# The den Nijs–Nienhuis exponents of the Potts model

## The model and the quantities sought

**Lecturer:** The critical and the tricritical exponents of the two-dimensional $q$-state Potts model, for $0<q\le 4$, follow from a single parameter $g$. To reach both kinds of transition we allow vacancies. Each site $i$ of a square lattice has an occupation $t_i\in\{0,1\}$, each occupied site has a spin $\sigma_i\in\{1,\dots,q\}$, and

$$-\frac{\mathcal H}{k_BT}=\sum_{\langle ij\rangle}t_it_j\left(K\,\delta_{\sigma_i\sigma_j}+J\right)-\Delta\sum_i t_i . \tag{1}$$

The first sum runs over nearest neighbours, $K>0$, and lengths are measured in lattice spacings. The limit $\Delta\to-\infty$ fills every site and gives the pure Potts model.

An operator has scaling dimension $x$ if its correlation with a copy of itself decays at the transition as $r^{-2x}$. Its conjugate field multiplies an integral of the operator over the area. Coarse-graining by a length factor $\ell$ therefore multiplies that field by $\ell^{\,y}$, with $y=2-x$. The field is relevant for $x<2$, marginal for $x=2$ and irrelevant for $x>2$. We seek the thermal dimension $x_T$, the magnetic dimension $x_H$ and the dilution dimension $x_D$.

**Student:** You let $q$ range over an interval, but $q$ counts states. Equation (1) means nothing for $q=1/2$.

## From spins to loops

**Lecturer:** Then we rewrite the partition function until $q$ is a weight. For two occupied neighbours,

$$e^{K\delta_{\sigma_i\sigma_j}}=1+v\,\delta_{\sigma_i\sigma_j},\qquad v=e^K-1 .$$

Expand the product of these factors and draw a bond wherever the term with $v$ is chosen. Sites joined by bonds form a cluster, and an occupied site without bonds counts as a cluster too. The Kronecker symbols force equal spins within each cluster, so the spin sum gives a factor $q$ per cluster:

$$Z=\sum_{\text{sites, bonds}}e^{Jm-\Delta s}\,v^{b}\,q^{C}. \tag{2}$$

Here $s$ is the number of occupied sites, $m$ the number of occupied neighbour pairs, $b$ the number of bonds and $C$ the number of clusters. Equation (2) defines the model for every real $q>0$.

The same expansion gives the spin correlation. Spins in one cluster are equal, while spins in different clusters are independent and agree with probability $1/q$. Hence

$$\left\langle t_it_j\left(\delta_{\sigma_i\sigma_j}-\frac1q\right)\right\rangle=\left(1-\frac1q\right)P_{ij}, \tag{3}$$

where $P_{ij}$ is the probability that $i$ and $j$ lie in the same cluster. We define $x_H$ by $P_{ij}\propto r^{-2x_H}$.

**Student:** You have paid for that with locality. I cannot find $C$ by inspecting small neighbourhoods.

**Lecturer:** Two more steps restore locality. Thicken each cluster slightly and draw its boundary, which consists of closed loops that do not cross. Call the regions outside the clusters gaps. Each cluster has one outer boundary and one inner boundary for each of its independent cycles. By Euler's relation a planar graph has $b-s+C$ independent cycles, so the number of loops is

$$N=C+(b-s+C)=2C+b-s .$$

Solving for $C$ and inserting it in (2) gives

$$Z=\sum_{\text{sites, bonds}}e^{Jm}\left(\sqrt q\,e^{-\Delta}\right)^{s}\left(\frac{v}{\sqrt q}\right)^{b}\left(\sqrt q\right)^{N}. \tag{4}$$

The first three factors are products of local weights. The last gives each loop the weight $\sqrt q$, whatever the values of $K$, $J$ and $\Delta$. Critical and tricritical points of the same $q$ thus share one loop weight.

## From loops to heights

**Student:** Counting loops is as nonlocal as counting clusters.

**Lecturer:** Give each loop an orientation and sum over both choices. Whenever an oriented loop turns through an angle $\theta$, counted positive to the left, assign it the local factor $e^{ip_0\theta/4}$. A simple closed curve in the plane turns through $\pm2\pi$ in total, so the two orientations together give $e^{i\pi p_0/2}+e^{-i\pi p_0/2}$. This reproduces the loop weight if

$$\sqrt q=2\cos\frac{\pi p_0}{2},\qquad -1<p_0<1 . \tag{5}$$

A real $p_0$ in this interval exists for $0<q\le4$, which is the reason for our range of $q$. Both signs of $p_0$ solve (5), and we keep both.

Now read the oriented loops as contour lines of a height $h$, which rises by $\pi/2$ when a loop is crossed from its right to its left. Every loop separates a cluster from a gap. We may therefore take $h$ to be an integer multiple of $\pi$ on clusters and an odd multiple of $\pi/2$ in gaps. The result is a height model with local weights.

Three properties follow from this construction.

1. Whether a point lies in a cluster or in a gap depends on $h$ modulo $\pi$. A local function of the height that describes the clusters thus has a Fourier series in $e^{iah}$ with even integers $a$. We call $a$ the charge.
2. The shift $h\to h+\pi/2$ exchanges clusters and gaps.
3. The reflection $h\to-h$ reverses all orientations, which is equivalent to $p_0\to-p_0$.

**Student:** So far everything is an identity, and the new weights are complex. Where do you start to assume something?

## The long-distance premises

**Lecturer:** Here, with the first two of four premises.

**Premise 1.** The transition is described by a conformally invariant fixed point, and the operators we study transform as primary fields.

The map $z=e^{2\pi\zeta/L}$ takes a cylinder of circumference $L$, with complex coordinate $\zeta$, to the plane. The two ends of the cylinder go to the origin and to infinity. Each primary field acquires a factor $|dz/d\zeta|^{x}$, so the power law $r^{-2x}$ becomes, for two points a distance $\tau$ apart along the axis,

$$\left[\frac{L}{\pi}\sinh\frac{\pi\tau}{L}\right]^{-2x}\;\propto\;e^{-2\pi x\tau/L}\qquad(\tau\gg L). \tag{6}$$

A dimension can therefore be read from a decay rate on a long cylinder.

**Premise 2.** The fixed point is symmetric under the exchange of clusters and gaps. The coarse-grained height is a real field with weight $e^{-S}$, where, apart from a periodic term to be specified in Premise 3,

$$S=\frac{g}{4\pi}\int(\nabla h)^2\,d^2r,\qquad g>0 . \tag{7}$$

Together with the height step $\pi/2$, this fixes the normalisation of the stiffness $g$.

**Student:** Why should clusters and gaps be equivalent? They enter (1) quite differently.

**Lecturer:** Take the pure model at $v=\sqrt q$. The bond factor in (4) is then 1, and $s$ and $m$ are constants, so the weight depends on the number of loops alone. The gaps are the clusters of the dual square lattice and are bounded by the same loops, so the exchange preserves the weights. With vacancies, the symmetry is a premise about the fixed point.

## Charges on a cylinder

**Student:** Your turning factors fail on a cylinder. A loop that winds around it has zero total turning, so its two orientations give 2 instead of $\sqrt q$.

**Lecturer:** We correct that with a factor at the ends. Let the cylinder have length $M\gg L$, and close each end with a cap that lies within a cluster. Let $\Lambda=h_{\rm top}-h_{\rm bottom}$, and insert $e^{ip\Lambda}$ into the sum over heights. A contractible loop contributes nothing to $\Lambda$. A winding loop contributes $\pm\pi/2$ according to its orientation, so it now has the weight

$$n(p)=2\cos\frac{\pi p}{2}. \tag{8}$$

Call the resulting sum $Z(p)$. By (5), the Potts partition function is $Z(p_0)$.

To evaluate it, split $h$ into its average $\bar h(\tau)$ around the circumference and the remaining Fourier modes. These decouple in (7), and the remaining modes give a factor independent of $p$. The average has the action

$$\bar S=\frac{gL}{4\pi}\int_0^M\left(\frac{d\bar h}{d\tau}\right)^2d\tau .$$

Write $\bar h$ as a linear function with total rise $\Lambda$ plus a part that vanishes at both ends. The cross term integrates to zero, and the linear function costs $gL\Lambda^2/(4\pi M)$. Therefore

$$\frac{Z(p)}{Z(0)}=\frac{\int e^{-gL\Lambda^2/(4\pi M)}\,e^{ip\Lambda}\,d\Lambda}{\int e^{-gL\Lambda^2/(4\pi M)}\,d\Lambda}=\exp\left(-\frac{2\pi M}{L}\,\frac{p^2}{2g}\right).$$

Potts correlations are normalised by $Z(p_0)$. Comparing $Z(p)/Z(p_0)$ with (6) gives

$$x(p)=\frac{p^2-p_0^2}{2g}. \tag{9}$$

The top end can be taken as the image of the origin. An operator $e^{iah}$ placed there adds its charge to the charge $p_0$ already present, so its dimension is

$$X(a)=x(p_0+a)=\frac{a\,(a+2p_0)}{2g}. \tag{10}$$

For $p_0\ne0$, opposite charges have different dimensions.

**Student:** On the lattice $\Lambda$ is a multiple of $\pi$, so $Z(p)$ is unchanged by $p\to p+2$. Your Gaussian result has no such period.

**Lecturer:** By Poisson summation, restricting $\Lambda$ to multiples of $\pi$ replaces the single Gaussian term by a sum over the charges $p+2k$ with integer $k$. For $M\gg L$ the term of smallest $|p+2k|$ decays most slowly and sets the decay rate. For this reason we took $|p_0|<1$ in (5).

## Fixing the stiffness

**Student:** Equation (9) still contains an unknown $g$. Nothing so far connects it with $q$.

**Lecturer:** The connection comes from the discreteness of the height, which (7) omits. Discreteness is represented by a periodic term in the action. By Premise 2 that term has period $\pi/2$, so its lowest harmonics are $e^{4ih}$ and $e^{-4ih}$. Loops of every size have the same weight $\sqrt q$, and we express this independence of scale as follows.

**Premise 3.** The periodic term in the fixed-point action is one of the two harmonics $e^{\pm4ih}$, and it is marginal.

By the reflection property we can choose this harmonic to be $e^{-4ih}$, provided that we admit both signs of $p_0$. Equation (10) then gives

$$X(-4)=\frac{8-4p_0}{g}=2,\qquad\text{so}\qquad p_0=2-\frac g2 . \tag{11}$$

Squaring (5) gives $q=2+2\cos\pi p_0$. Since $\pi p_0=2\pi-\pi g/2$,

$$q=2+2\cos\frac{\pi g}{2}. \tag{12}$$

The choice $p_0\ge0$ gives $2<g\le4$, and the choice $p_0\le0$ gives $4\le g<6$. Each $q<4$ thus has two fixed points, and the end values $g=2$ and $g=6$ are the limits $q\to0$.

**Student:** That looks circular. You derived (10) from a Gaussian action, and now you add a term that is not Gaussian.

**Lecturer:** The added term leaves that calculation unchanged. Both (7) and the end factor $e^{ip\Lambda}$ are invariant under $h\to h+c$ for any constant $c$. A product of operators $e^{ia_jh}$ is multiplied by $e^{ic\sum_ja_j}$ under this shift. Its Gaussian average therefore vanishes unless

$$\sum_j a_j=0 . \tag{13}$$

Now expand $Z(p)$ in powers of the periodic term. The term of order $k$ carries the charge $-4k$, so it violates the neutrality condition (13) for every $k\ge1$. The Gaussian term is what remains.

## The magnetic dimension

**Student:** The spins have disappeared from the height model. How can it give a magnetic exponent?

**Lecturer:** Through (3), which turns the spin correlation into a statement about loops. Two occupied sites lie in the same cluster if and only if no loop separates them. Put the two sites at the ends of the cylinder, so that the separating loops are the winding loops. The probability that there is none is obtained by giving winding loops the weight zero while all other loops keep the weight $\sqrt q$.

By (8), $n(p)=0$ for odd $p$, and the slowest decay belongs to $|p|=1$. Thus $P_{ij}\propto Z(1)/Z(p_0)$, and (9) and (11) give

$$x_H=\frac{1-p_0^2}{2g}=\frac{(1+p_0)(1-p_0)}{2g}=\frac{(6-g)(g-2)}{8g}. \tag{14}$$

The last step uses $1+p_0=(6-g)/2$ and $1-p_0=(g-2)/2$.

## The thermal and dilution dimensions

**Lecturer:** Changing the temperature changes the bond weight and tips the balance between clusters and gaps. We define the thermal field $u_T$ as the perturbation that is odd under their exchange. Adding vacancies while readjusting $K$ to stay at the transition preserves the balance. This defines the dilution field $u_D$, which is even.

Under $h\to h+\pi/2$ the operator $e^{iah}$ is multiplied by $(-1)^{a/2}$. The thermal operator therefore has one of the charges $\pm2,\pm6,\dots$, and the dilution operator one of the charges $\pm4,\pm8,\dots$

**Student:** Then I choose $a=-2$. For $p_0>0$ it has a lower dimension than $a=+2$, so it should dominate.

**Lecturer:** We defined a dimension through the correlation of an operator with a copy of itself, so that correlation has to exist. The last premise makes this the rule of selection.

**Premise 4.** The thermal and dilution operators are each represented by the nonconstant exponential of lowest dimension that has the right exchange symmetry and whose correlation with a copy of itself is allowed by neutrality at the fixed point.

Two copies of $e^{iah}$ carry the charge $2a$. The expansion of the periodic term supplies $k\ge0$ further charges $-4$. Condition (13) then reads $2a-4k=0$, or $a=2k$. Negative charges fail this test, your $a=-2$ among them. For the allowed charges, (10) and (11) give

$$X(2k)=\frac{k\,(2k+4-g)}{g},\qquad k=1,2,3,\dots \tag{15}$$

Successive values differ by $(4k+6-g)/g$, which is positive for $k\ge1$ and $g\le6$. The lowest odd operator is therefore $k=1$, and the lowest even one is $k=2$:

$$x_T=\frac{6-g}{g},\qquad x_D=\frac{16}{g}-2 . \tag{16}$$

**Student:** Neutrality says that the thermal correlation may be nonzero. Can you show that it is, and that it has this power?

**Lecturer:** For $4<g<6$ we can compute it in the plane. The covariance $G$ of the field (7) obeys $-(g/2\pi)\nabla^2G=\delta^2(\mathbf r)$, so $G=-(1/g)\ln r$ up to a constant. For a neutral set of charges the Gaussian average is then

$$\left\langle\prod_j e^{ia_jh(\mathbf r_j)}\right\rangle\propto\prod_{j<l}|\mathbf r_j-\mathbf r_l|^{\,a_ja_l/g}.$$

Two charges $+2$ need one charge $-4$ from the action, integrated over its position $\mathbf w$:

$$\left\langle e^{2ih(\mathbf 0)}e^{2ih(\mathbf r)}\right\rangle\propto r^{4/g}\int\frac{d^2w}{|\mathbf w|^{8/g}\,|\mathbf w-\mathbf r|^{8/g}} .$$

The integral converges near the two charges because $8/g<2$, and at infinity because $16/g>2$. Its integrand is positive, so it does not vanish. Substituting $\mathbf w=r\mathbf w'$ extracts the factor $r^{2-16/g}$. The correlation is thus proportional to $r^{2-12/g}$, which is $r^{-2x_T}$ with the $x_T$ of (16).

## The two branches

**Student:** You have two values of $g$ for each $q$. What entitles you to call one critical and the other tricritical?

**Lecturer:** We count the relevant fields that preserve the spin symmetry, since each of them must be tuned to zero to reach the fixed point. A critical point has one such field and a tricritical point has two. From (15) and (16),

$$y_T=2-x_T=\frac{3(g-2)}{g},\qquad y_D=2-x_D=\frac{4(g-4)}{g},\qquad 2-X(6)=-\frac{5(6-g)}{g}.$$

Throughout $2<g<6$ the thermal field is relevant, while the operator with $k=3$ and all higher ones are irrelevant. The sign of $y_D$ therefore decides the count. For $g<4$ dilution is irrelevant, one field must be tuned, and the point is critical. For $g>4$ dilution is relevant, two fields must be tuned, and the point is tricritical.

**Student:** At $g=4$ that count gives neither answer.

**Lecturer:** There the branches meet. Equation (12) can be written as $4-q=4\sin^2[\pi(g-4)/4]$, so

$$g=4\mp\frac4\pi\arcsin\frac{\sqrt{4-q}}{2},$$

with the upper sign for the critical branch. To leading order in $\sqrt{4-q}$ this gives $y_D=\mp(2/\pi)\sqrt{4-q}$. As $q\to4$ the two values of $g$ merge and the dilution field becomes marginal. The common dimensions are $x_T=1/2$, $x_H=1/8$ and $x_D=2$.

The count of relevant fields can be read from the plot of $y_T$ and $y_D$ against $q$, with $g$ taken from each of the two branches of (12). The thermal eigenvalue is positive on both branches for $0<q\le4$, whereas for $q<4$ the dilution eigenvalue is negative on the critical branch and positive on the tricritical one. At $q=4$ the branches join with a vertical tangent, at $y_T=3/2$ and at the marginal value $y_D=0$.

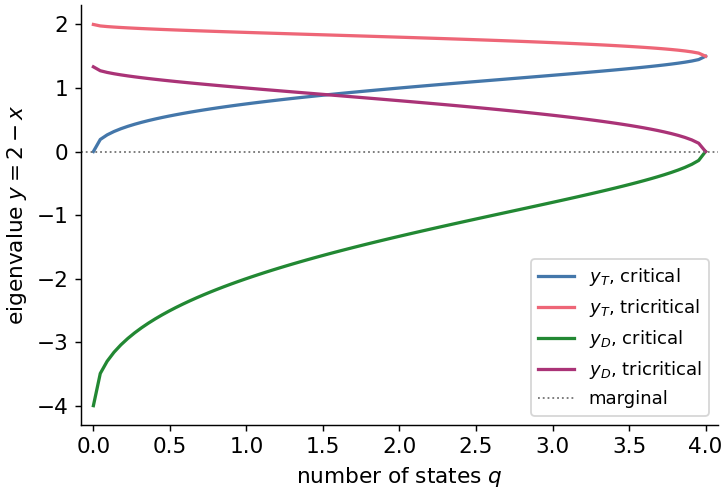

Under Premises 1 to 4, for the two-dimensional model with $0<q\le4$, we have obtained the den Nijs–Nienhuis exponents:

$$\boxed{\;q=2+2\cos\frac{\pi g}{2},\qquad x_T=\frac{6-g}{g},\qquad x_H=\frac{(6-g)(g-2)}{8g}\;}$$

The critical branch is $2\le g\le4$ and the tricritical branch is $4\le g\le6$, with $g=2$ and $g=6$ understood as limits.

## The tricritical Blume–Capel model

**Student:** The Blume–Capel model has three states per site. Why should it have $q=2$ rather than $q=3$?

**Lecturer:** One of its three states is the vacancy. Set $q=2$ in (1), label the spins $\sigma_i=\pm1$, and define $S_i=t_i\sigma_i\in\{-1,0,1\}$. Then $\delta_{\sigma_i\sigma_j}=(1+\sigma_i\sigma_j)/2$ and $t_i=S_i^2$. The choice $J=-K/2$ cancels the term in $S_i^2S_j^2$ and leaves the Blume–Capel model,

$$-\frac{\mathcal H}{k_BT}=\frac K2\sum_{\langle ij\rangle}S_iS_j-\Delta\sum_iS_i^2 .$$

For $q=2$, equation (12) requires $\cos(\pi g/2)=0$, so $g=3$ or $g=5$. The tricritical point has $g=5$ and $p_0=-1/2$. Equations (14) and (16) give $x_T=1/5$, $x_H=3/40$ and $x_D=6/5$:

| Operator | End charge $p$ | Dimension $x$ | Eigenvalue $y=2-x$ |
|---|---|---|---|
| Thermal | $p_0+2=3/2$ | 0.200 | 1.80 |
| Magnetic | $1$ | 0.0750 | 1.925 |
| Dilution | $p_0+4=7/2$ | 1.20 | 0.800 |

**Student:** With two relevant fields that preserve the spin symmetry, I do not see which of them governs the approach to the tricritical point.

**Lecturer:** Let $u_H$ be the magnetic field. Under coarse-graining, the singular part of the free energy per site obeys

$$f(u_T,u_D,u_H)=\ell^{-2}f\left(\ell^{\,y_T}u_T,\;\ell^{\,y_D}u_D,\;\ell^{\,y_H}u_H\right).$$

Choose $\ell=|u_T|^{-1/y_T}$. Dilution then enters through $u_D/|u_T|^{\phi}$, where $\phi=y_D/y_T$ equals 0.444. Approach the tricritical point along a straight line in the $(K,\Delta)$ plane on which $u_T$ varies linearly with the distance. On this line $u_D$ vanishes at least linearly. Since $\phi<1$, the combination $u_D/|u_T|^{\phi}$ tends to zero, and the thermal field governs the approach.

The correlation length scales as $\ell$. One derivative of $f$ with respect to $u_H$ gives a magnetisation proportional to $\ell^{-x_H}$, and two give a susceptibility proportional to $\ell^{\,2-2x_H}$. These three quantities therefore vary as $|u_T|^{-\nu}$, $|u_T|^{\beta}$ and $|u_T|^{-\gamma}$, with

$$\nu=\frac1{y_T},\qquad\beta=\frac{x_H}{y_T},\qquad\gamma=\frac{2-2x_H}{y_T}.$$

At $g=5$ we find that $\nu$ is 0.556, $\beta$ is 0.0417 and $\gamma$ is 1.028. In the limit of small $u_T$, moving 10 times closer to the tricritical point multiplies the correlation length by 3.59, the susceptibility by 10.7 and, on the ordered side, the spontaneous magnetisation by 0.909.